# Orientation-averaged bond breaking in an amorphous oxide

An amorphous oxide holds breakable bonds of one chemical kind that point in all directions. The field helps some of them to break and hinders others. These six problems find the mean breaking rate at the start of stress, its field slope, and the consequences for a lifetime projection. At each **Predict**, cover the lines below it and commit to an answer first.

**Premises and conventions**

- A bond breaks by thermal activation over a barrier $E_0$ at zero field, with attempt frequency $\nu$. At temperature $T$ its zero-field rate is $k_0=\nu e^{-E_0/k_BT}$.
- The vector $\mathbf p$ is the dipole moment at the top of the barrier minus that of the intact bond. Its magnitude $p$ is the same for all bonds. A scalar local-field factor, if there is one, is included in $p$, so that $F\ge 0$ is the macroscopic field.
- The angle between $\mathbf p$ and the field is $\theta$, from $0$ to $\pi$. The directions of $\mathbf p$ are isotropic and stay fixed during stress.
- Bonds break independently and do not re-form. The field and the temperature are constant during stress, and all barriers stay positive.
- The reduced field is $x=pF/k_BT$. Angle brackets denote an average over the original, isotropic set of bonds.

## Problem 1. One bond, then a census of directions

(a) Find the breaking rate of a bond at angle $\theta$. (b) Find the distribution of $u=\cos\theta$.

### Solution

(a) A dipole $\boldsymbol\mu$ has energy $-\boldsymbol\mu\cdot\mathbf F$. The barrier is the energy at its top minus the energy of the intact bond, so the field changes it by $-\mathbf p\cdot\mathbf F$:

$$E(\theta)=E_0-pF\cos\theta .$$

Insertion into the activated rate gives

$$k(\theta)=\nu e^{-E(\theta)/k_BT}=k_0\,e^{x\cos\theta}.$$

A bond with $\theta=0$ breaks faster than one with $\theta=\pi$ by the factor $e^{2x}$.

**Predict.** Are more bonds found near $\theta=0$ or near $\theta=\pi/2$?

(b) Isotropy means equal numbers per solid angle. The ring between $\theta$ and $\theta+d\theta$ has solid angle $2\pi\sin\theta\,d\theta$ out of $4\pi$, so its share of the bonds is $\tfrac12\sin\theta\,d\theta$. This is largest at $\theta=\pi/2$. Since $|du|=\sin\theta\,d\theta$, the share becomes

$$\tfrac12\,du,\qquad -1\le u\le 1 .$$

The cosine is uniformly distributed, although the angle is not.

## Problem 2. The initial mean rate

All bonds are intact at time zero. Find the mean breaking rate per bond, and its forms at small and large $x$.

### Solution

**Predict.** The mean of $\cos\theta$ is zero. Does the field then leave the mean rate at $k_0$?

Pair each bond at $u$ with one at $-u$. Their mean rate is $k_0\cosh(xu)$, which exceeds $k_0$ whenever $xu\neq0$. The favoured bond gains more than the hindered bond loses, so the field raises the mean rate.

The amount follows from the uniform distribution of $u$:

$$\langle k\rangle=\frac{k_0}{2}\int_{-1}^{1}e^{xu}\,du=\frac{k_0}{2x}\left(e^{x}-e^{-x}\right)=k_0\,\frac{\sinh x}{x}.$$

At $x=2$ the mean rate is 1.81 times $k_0$.

For small $x$, the series of the hyperbolic sine gives

$$\frac{\langle k\rangle}{k_0}=1+\frac{x^2}{6}+\frac{x^4}{120}+\dots$$

The linear term is missing because the opposed pairs cancel it. For large $x$, write

$$\frac{\langle k\rangle}{k_0}=\frac{e^{x}}{2x}\left(1-e^{-2x}\right)\;\longrightarrow\;\frac{e^x}{2x},$$

where the arrow means that the ratio of the two sides tends to 1. The exponential is the rate of an aligned bond. The factor $1/(2x)$ expresses that a shrinking cone of directions shares this rate.

## Problem 3. The logarithmic field slope

At fixed temperature, find $\gamma=d\ln\langle k\rangle/dF$. Show that it rises steadily from zero towards $p/k_BT$, and explain the value in terms of the bonds that break.

### Solution

**Predict.** An aligned bond has slope $p/k_BT$ at every field. Can the isotropic mean reach this slope at a finite field?

Take the logarithm and use $dx/dF=p/k_BT$:

$$\gamma=\frac{p}{k_BT}\,\frac{d}{dx}\left(\ln\sinh x-\ln x\right)=\frac{p}{k_BT}\,L(x),\qquad L(x)=\coth x-\frac1x .$$

$L$ is the Langevin function. To see its meaning, differentiate the average itself:

$$L(x)=\frac{\langle u\,e^{xu}\rangle}{\langle e^{xu}\rangle}.$$

This is the mean of $\cos\theta$ with each bond weighted by its breaking rate. The field slope is therefore $p/k_BT$ times the mean cosine of the bonds that break first. That cosine is below 1 at every finite $x$, so the aligned slope is not reached.

A second derivative gives the variance of $u$ under the same weights:

$$L'(x)=\frac1{x^2}-\frac1{\sinh^2x}>0\qquad(x>0),$$

where the sign follows from $\sinh x>x$. Thus $\gamma$ rises steadily. Its ends follow from the two forms of Problem 2:

- For small $x$, $\ln(1+x^2/6+\dots)$ has derivative $x/3$ to lowest order. Then $\gamma\simeq p^2F/[3(k_BT)^2]$, which starts at zero.
- For large $x$, $\coth x\to1$ and $1/x\to0$, so $\gamma\to p/k_BT$.

The weights also tell how the first breaks divide between the two hemispheres. The share with $\cos\theta>0$ is

$$\frac{\int_0^1e^{xu}du}{\int_{-1}^1e^{xu}du}=\frac{e^x-1}{e^x-e^{-x}}=\frac1{1+e^{-x}} .$$

It is one half at zero field and tends to one at high field.

## Problem 4. Why the word "initial" matters

(a) Find the number of breaks per original bond and unit time, $J(t)$. (b) Show that the rate per surviving bond falls. (c) Decide how long the initial rate may be used to count broken bonds.

### Solution

(a) A bond with rate $k$ survives to time $t$ with probability $e^{-kt}$. Hence

$$J(t)=\langle k\,e^{-kt}\rangle=\frac12\int_{-1}^{1}k_0e^{xu}\exp\!\left(-k_0t\,e^{xu}\right)du .$$

The derivative of $\exp(-k_0te^{xu})$ with respect to $u$ is $-xt$ times the integrand, so for $x>0$

$$J(t)=\frac{\exp(-k_0t\,e^{-x})-\exp(-k_0t\,e^{x})}{2xt}.$$

As $t\to0$, expansion of both exponentials returns $k_0\sinh x/x$.

**Predict.** At high field there is a period when the best-aligned bonds are gone and the opposed ones are nearly untouched. How does $J$ depend on time in that period?

In that period $k_0te^x\gg1$ and $k_0te^{-x}\ll1$. The second exponential tends to 0 and the first to 1, which leaves $J\simeq1/(2xt)$. Each factor of ten in time then breaks the same fraction of the original bonds, $\ln 10/(2x)$.

(b) The surviving fraction is $S=\langle e^{-kt}\rangle$, with $dS/dt=-J$. The rate per surviving bond is $h=J/S$, and

$$\frac{dh}{dt}=-\left[\frac{\langle k^2e^{-kt}\rangle}{S}-\left(\frac{\langle ke^{-kt}\rangle}{S}\right)^2\right].$$

The bracket is the variance of $k$ among the survivors. It is positive for $x>0$, so $h$ falls from its initial value $\langle k\rangle$. The fast bonds leave first.

(c) Let $B(t)=1-S(t)$ be the broken fraction. For $y\ge0$, $y-y^2/2\le1-e^{-y}\le y$. Set $y=kt$ and average:

$$\langle k\rangle t-\tfrac12\langle k^2\rangle t^2\le B(t)\le\langle k\rangle t .$$

The mean square rate needs no new integral, because squaring $k$ replaces $x$ by $2x$:

$$\frac{\langle k^2\rangle}{\langle k\rangle^2}=\frac{\sinh 2x}{2x}\,\frac{x^2}{\sinh^2x}=x\coth x .$$

Now choose a small broken fraction $f$ as the failure criterion and define the initial-rate lifetime

$$t_*=\frac{f}{\langle k\rangle}.$$

At this time

$$f\left(1-\tfrac12 f\,x\coth x\right)\le B(t_*)\le f .$$

The initial rate therefore suffices when $f\,x\coth x\ll2$. Because $B\le f$ at $t_*$, the time at which $B$ reaches $f$ is no earlier than $t_*$.

## Problem 5. A straight line drawn from high field

The initial rate and its slope are known at a stress field $F_s$. Someone continues $\ln t_*$ as a straight line in $F$ down to a lower field $F_u$, using the slope at $F_s$. Find the ratio $\Lambda$ of the projected lifetime to the model lifetime at $F_u$.

### Solution

**Predict.** Is the straight line too hopeful or too cautious?

Let $x_s$ and $x_u$ be the reduced fields. Since $\ln t_*=\ln f-\ln\langle k\rangle$, the line predicts

$$\ln t_{\rm proj}=\ln t_*(F_s)+L(x_s)(x_s-x_u).$$

The model gives

$$\ln t_*(F_u)=\ln t_*(F_s)+\int_{x_u}^{x_s}L(y)\,dy .$$

Subtraction yields

$$\ln\Lambda=\int_{x_u}^{x_s}\left[L(x_s)-L(y)\right]dy .$$

$L$ increases, so the integrand is positive below $x_s$ and $\Lambda>1$. The line is too hopeful: it keeps the steep slope of the stress field, while the model slope falls on the way down. With the integral done,

$$\Lambda=\frac{\sinh x_u}{x_u}\,\frac{x_s}{\sinh x_s}\,e^{L(x_s)(x_s-x_u)} .$$

## Problem 6. A model SiCOH interconnect dielectric

A model SiCOH dielectric between two metal lines is stressed at 400 K and at fields from 1 to 4 MV/cm. It obeys the premises above. Write $p=ed$ with the elementary charge $e$ and an assumed length $d=$ 5 Å. The zero-field barrier is assumed to be 2 eV and the attempt frequency 10¹³ s⁻¹. Failure is declared at a broken fraction $f=$ 0.001.

(a) Find the initial rate, slope and lifetime across the field range. (b) Check the use of the initial rate. (c) Find the error of a straight-line projection from the highest to the lowest field. (d) Compare with a dielectric whose dipoles are all aligned with the field.

### Solution

(a) The thermal energy is 34.5 meV. At 1 MV/cm the largest barrier lowering is $pF=$ 50 meV, so $x=$ 1.45. At 4 MV/cm the lowering is 200 meV, which is below $E_0$, so all barriers stay positive throughout the range. The zero-field rate is $k_0=$ 6.33 × 10⁻¹³ s⁻¹.

**Predict.** The field rises fourfold, and so does $x$. Does the slope $\gamma$ also rise fourfold?

| $F$ (MV/cm) | $x$ | $\langle k\rangle/k_0$ | $L(x)$ | $\gamma$ (cm/MV) | $t_*$ (s) |
|---|---|---|---|---|---|
| 1 | 1.45 | 1.39 | 0.427 | 0.619 | 1.14 × 10⁹ |
| 2 | 2.90 | 3.13 | 0.661 | 0.959 | 5.06 × 10⁸ |
| 3 | 4.35 | 8.92 | 0.771 | 1.12 | 1.77 × 10⁸ |
| 4 | 5.80 | 28.5 | 0.828 | 1.20 | 5.54 × 10⁷ |

The slope rises by a factor of 1.94, which is less than four. Its upper limit in this model is $p/k_BT=$ 1.45 cm/MV.

A reader who assigned the whole slope to aligned bonds would compute an apparent length $d_{\rm app}=\gamma k_BT/e=d\,L(x)$. It would be 2.13 Å at the lowest field and 4.14 Å at the highest, although $d$ is the same for every bond. The drift comes from the changing selection of directions. The hemisphere with $\cos\theta>0$ supplies 81.0 % of the first breaks at the lowest field and 99.7 % at the highest.

(b) The bound of Problem 4 is weakest at the highest field, because $x\coth x=1+xL(x)$ increases with $x$. There the broken fraction at $t_*$ falls short of $f$ by at most 0.29 % of $f$. The initial rate is therefore adequate for this criterion over the whole range.

(c) **Predict.** Before using the formula, decide whether the projected lifetime at 1 MV/cm is above or below the table entry.

Problem 5 says above. With $x_s=$ 5.80 and $x_u=$ 1.45, the ratio is $\Lambda=$ 1.79. The straight line promises 2.03 × 10⁹ s, while the isotropic model gives 1.14 × 10⁹ s.

The model lifetime flattens toward low field, while the straight line drawn from 4 MV/cm keeps climbing. Both are plotted against $F$ at 400 K, with $d=$ 5 Å, $E_0=$ 2 eV, $\nu=$ 10¹³ s⁻¹ and $f=$ 0.001 held fixed. Their vertical separation at the marked field of 1 MV/cm is the factor $\Lambda$, and it would be larger still for a projection to lower fields.

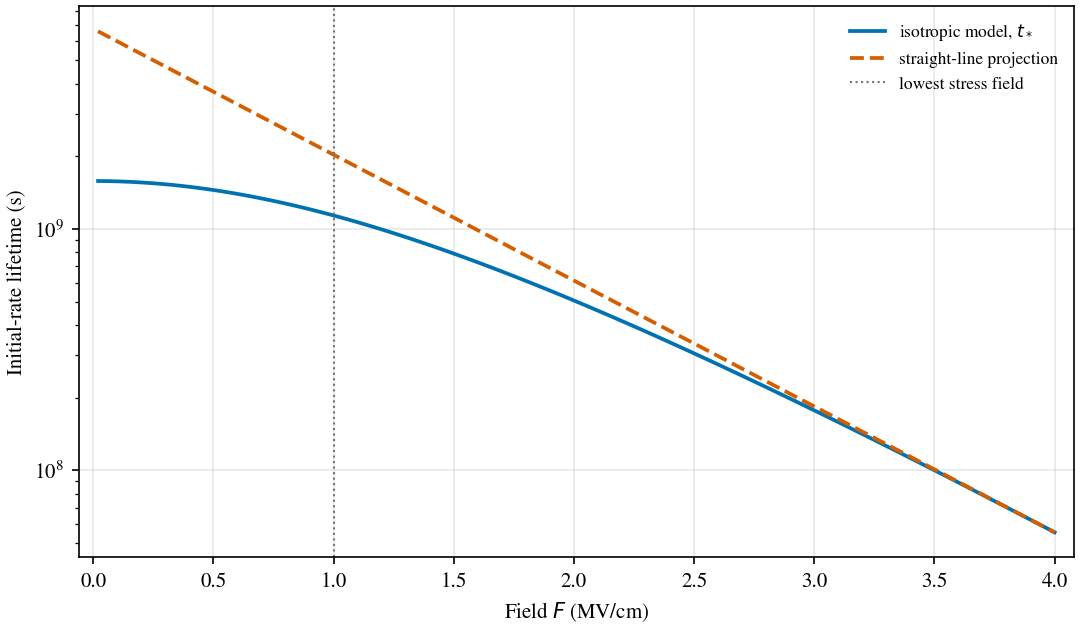

(d) If every dipole pointed along the field, the rate would be $k_0e^x$. Going from the highest to the lowest field would lengthen the initial-rate lifetime by $e^{x_s-x_u}=$ 77.6. For isotropic dipoles the gain is

$$\frac{t_*(F_u)}{t_*(F_s)}=\frac{\sinh x_s}{x_s}\,\frac{x_u}{\sinh x_u},$$

which equals 20.5. The gain is smaller because $L<1$ at every field along the way. These numbers belong to the model with its assumed $d$, $E_0$ and $\nu$. The factors in (c) and (d) depend on $d$, the two fields and the temperature, while $E_0$ and $\nu$ cancel from them.